# Static bias and steepest slope of a Lorentzian microdisk modulator

**Problem.** A silicon microdisk is coupled to one bus waveguide and read out by a laser of fixed vacuum wavelength $\lambda$. A static bias places the resonance at the vacuum wavelength $\lambda_r$, and a signal shifts it about that point.

(a) Derive the power transmission $T$ as a function of $\lambda_r$.
(b) Find the bias at which $|dT/d\lambda_r|$ is largest, and the transmission there.
(c) Find the largest slope.
(d) Evaluate the results for $Q=$ 10000 and $\lambda=$ 1550 nm.

## Premises and conventions

1. One travelling mode of the disk, with angular resonance frequency $\omega_r=2\pi c/\lambda_r$, couples to the bus. There is no backscattering, and the bus itself is lossless.
2. The mode amplitude $a$ is normalised so that $|a|^2$ is the stored energy. The bus amplitudes $s_{\rm in}$ and $s_{\rm out}$ are normalised so that $|s|^2$ is power. Fields vary as $e^{+i\omega t}$.
3. The stored energy decays at the rate $\gamma_i$ through loss in the disk and at the rate $\gamma_e$ into the bus. The total rate is $\gamma=\gamma_i+\gamma_e$, and the loaded quality factor is $Q=\omega_r/\gamma$.
4. The field is in its steady state at each value of $\lambda_r$. The slope found below is therefore the static one.
5. Shifting the resonance leaves $Q$ and the ratio $\gamma_i/\gamma_e$ unchanged.

## (a) Transmission

The coupled-mode equations under these premises are

$$\frac{da}{dt}=\left(i\omega_r-\frac{\gamma}{2}\right)a+i\sqrt{\gamma_e}\,s_{\rm in},\qquad s_{\rm out}=s_{\rm in}+i\sqrt{\gamma_e}\,a .$$

In the steady state $da/dt=i\omega a$. With $\Delta=\omega-\omega_r$, the first equation gives

$$a=\frac{i\sqrt{\gamma_e}\,s_{\rm in}}{i\Delta+\gamma/2}.$$

Inserting this in the second equation gives

$$\frac{s_{\rm out}}{s_{\rm in}}=1-\frac{\gamma_e}{i\Delta+\gamma/2}=\frac{i\Delta+(\gamma_i-\gamma_e)/2}{i\Delta+\gamma/2}.$$

The transmission is the squared modulus. Since $(\gamma_i-\gamma_e)^2=\gamma^2-4\gamma_i\gamma_e$,

$$T=\frac{\Delta^2+\gamma^2/4-\gamma_i\gamma_e}{\Delta^2+\gamma^2/4}=1-\frac{\gamma_i\gamma_e}{\Delta^2+\gamma^2/4}.$$

Define the notch depth $A$ and the scaled detuning $x$ by

$$A=\frac{4\gamma_i\gamma_e}{\gamma^2},\qquad x=\frac{2\Delta}{\gamma}.$$

Then

$$T=1-\frac{A}{1+x^2}.$$

On resonance $T=1-A$, and far from resonance $T\to1$, so $A$ is the depth of the notch measured from unit transmission. By premise 5 it does not change with the bias.

It remains to express $x$ through wavelengths. From $\gamma=\omega_r/Q$ and $\omega/\omega_r=\lambda_r/\lambda$,

$$x=2Q\left(\frac{\omega}{\omega_r}-1\right)=\frac{2Q(\lambda_r-\lambda)}{\lambda}.$$

No expansion was made in this step. At fixed laser wavelength, $x$ is linear in $\lambda_r$, and hence $T$ is a Lorentzian notch in $\lambda_r$:

$$\boxed{T(\lambda_r)=1-\frac{A}{1+\left[2Q(\lambda_r-\lambda)/\lambda\right]^2}}$$

**Full width at half maximum.** The dip $1-T$ has half its peak value where $x^2=1$, that is, at $x=\pm1$. The corresponding values of $\lambda_r$ are separated by

$$W=\frac{\lambda}{Q}.$$

This is the FWHM used below: the width in resonance wavelength at fixed laser wavelength.

If the laser is scanned instead, with $\lambda_r$ and the decay rates fixed, the half-depth points lie at $\lambda=\lambda_r/[1\pm1/(2Q)]$. For $Q>1/2$ their separation is

$$W_{\rm scan}=\frac{\lambda_r}{Q}\,\frac{1}{1-1/(4Q^2)} .$$

It exceeds $\lambda_r/Q$ by the relative amount $1/(4Q^2-1)$.

## (b) Bias of steepest slope

Differentiating $T$ with respect to $x$ gives

$$\frac{dT}{dx}=\frac{2Ax}{(1+x^2)^2}.$$

Because $dx/d\lambda_r=2Q/\lambda$ is constant, $|dT/d\lambda_r|$ is largest where $|dT/dx|$ is largest. The function $dT/dx$ is odd in $x$, so it suffices to examine $x\ge0$. A second differentiation gives

$$\frac{d}{dx}\!\left(\frac{dT}{dx}\right)=\frac{2\left[(1+x^2)-4x^2\right]}{(1+x^2)^3}\,A=\frac{2(1-3x^2)}{(1+x^2)^3}\,A.$$

This is positive for $0\le x<1/\sqrt3$ and negative for $x>1/\sqrt3$. The slope therefore rises up to $x=1/\sqrt3$ and falls beyond it, which makes this point the global maximum on $x\ge0$. By oddness, the slope of equal size and opposite sign lies at $x=-1/\sqrt3$.

Converting back with $\lambda_r-\lambda=\lambda x/(2Q)$,

$$\boxed{|\lambda_r-\lambda|_{\rm best}=\frac{\lambda}{2\sqrt3\,Q}=\frac{W}{2\sqrt3}}$$

At either bias point $1+x^2=4/3$, so the transmission is

$$T_{\rm bias}=1-\frac{3}{4}\,A.$$

The best bias is thus not the half-depth point $x=\pm1$, where $T=1-A/2$. It lies closer to resonance and deeper in the notch.

## (c) Largest slope

At $x=1/\sqrt3$,

$$\left.\frac{dT}{dx}\right|_{\max}=\frac{2/\sqrt3}{(4/3)^2}\,A=\frac{9}{8\sqrt3}\,A=\frac{3\sqrt3}{8}A .$$

By the chain rule, with $dx/d\lambda_r=2Q/\lambda$,

$$\boxed{S=\left|\frac{dT}{d\lambda_r}\right|_{\max}=\frac{2Q}{\lambda}\cdot\frac{3\sqrt3}{8}A=\frac{3\sqrt3}{4}\,\frac{AQ}{\lambda}}$$

**Sign.** For $\lambda_r>\lambda$ the slope is positive: a shift of the resonance to longer wavelength moves it away from the laser and raises $T$. For $\lambda_r<\lambda$ the same shift moves the resonance towards the laser and lowers $T$.

**Comparison with half-depth bias.** At $x=1$ the derivative is $dT/dx=A/2$. Its ratio to the maximum is

$$\frac{A/2}{(3\sqrt3/8)A}=\frac{4}{3\sqrt3},$$

which equals 0.770. Half-depth bias therefore gives this fraction of the available slope, whatever the values of $A$ and $Q$.

The plot below shows the slope $dT/d\lambda_r$ divided by its maximum $S$ against the scaled detuning $x$ for $\lambda_r\ge\lambda$; in this form the curve is the same for every $A$ and $Q$. The slope vanishes on resonance, peaks at $x=1/\sqrt3$ and has already dropped to 0.770 of its maximum at the half-depth point.

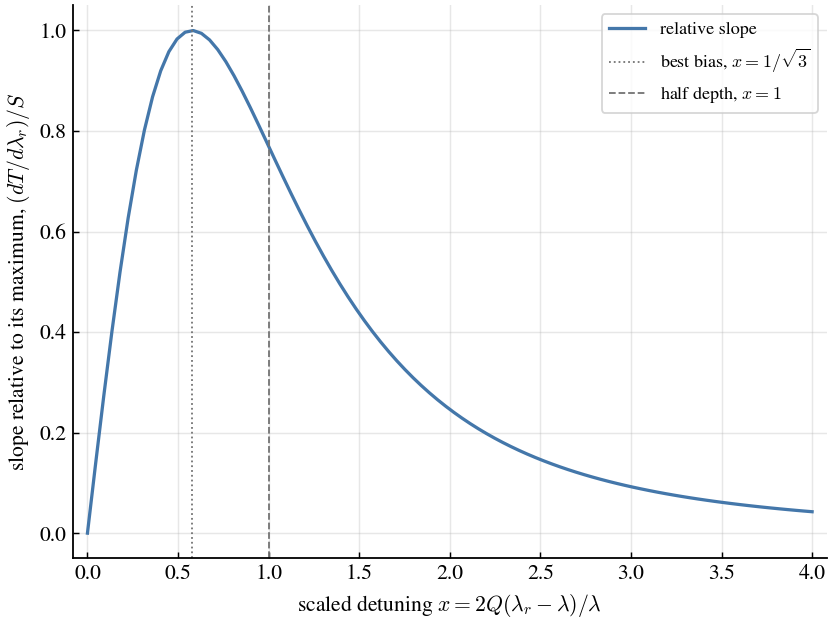

**Finite signals.** Let the resonance swing by a total amount $\delta$, centred on the best bias with $\lambda_r>\lambda$. The transmission change is the integral of the slope over the swing:

$$\delta T=\int_{-\delta/2}^{+\delta/2}\frac{dT}{d\lambda_r}\,du< S\,\delta,$$

where $u$ is the displacement of $\lambda_r$ from the bias point. The inequality holds because the slope is below $S$ at every point of the interval except its centre. The product $S\delta$ is thus an upper bound on the change for this swing, and by the definition of the derivative $\delta T/\delta\to S$ as $\delta\to0$.

## (d) Numerical illustration

The microdisk has $Q=$ 10000, and the laser wavelength is 1550 nm. The notch depth is assumed to be $A=$ 0.9, and the total resonance swing is assumed to be $\delta=$ 0.010 nm. The results that use these two assumed values belong to the model disk.

| Quantity | Formula | Value |
|---|---|---|
| Full width at half maximum | $W=\lambda/Q$ | 0.155 nm |
| Best detuning | $W/(2\sqrt3)$ | 0.0447 nm |
| Transmission at the bias | $1-(3/4)A$ | 0.325 |
| Largest slope | $3\sqrt3AQ/(4\lambda)$ | 7.54 nm$^{-1}$ |

The relative difference between $W_{\rm scan}$ and $\lambda_r/Q$ is 2.5 × 10⁻⁹.

For the assumed swing, the linear estimate of the transmission change is $S\delta=$ 0.07543. Evaluating the boxed Lorentzian at the two ends of the swing and subtracting gives $\delta T=$ 0.07519. This lies below $S\delta$, as the inequality requires, by 0.31 percent.

**Answer.** The resonance is biased 0.0447 nm from the laser wavelength, on either side. The transmission then changes by 7.54 per nanometre of resonance shift, taken as the local slope.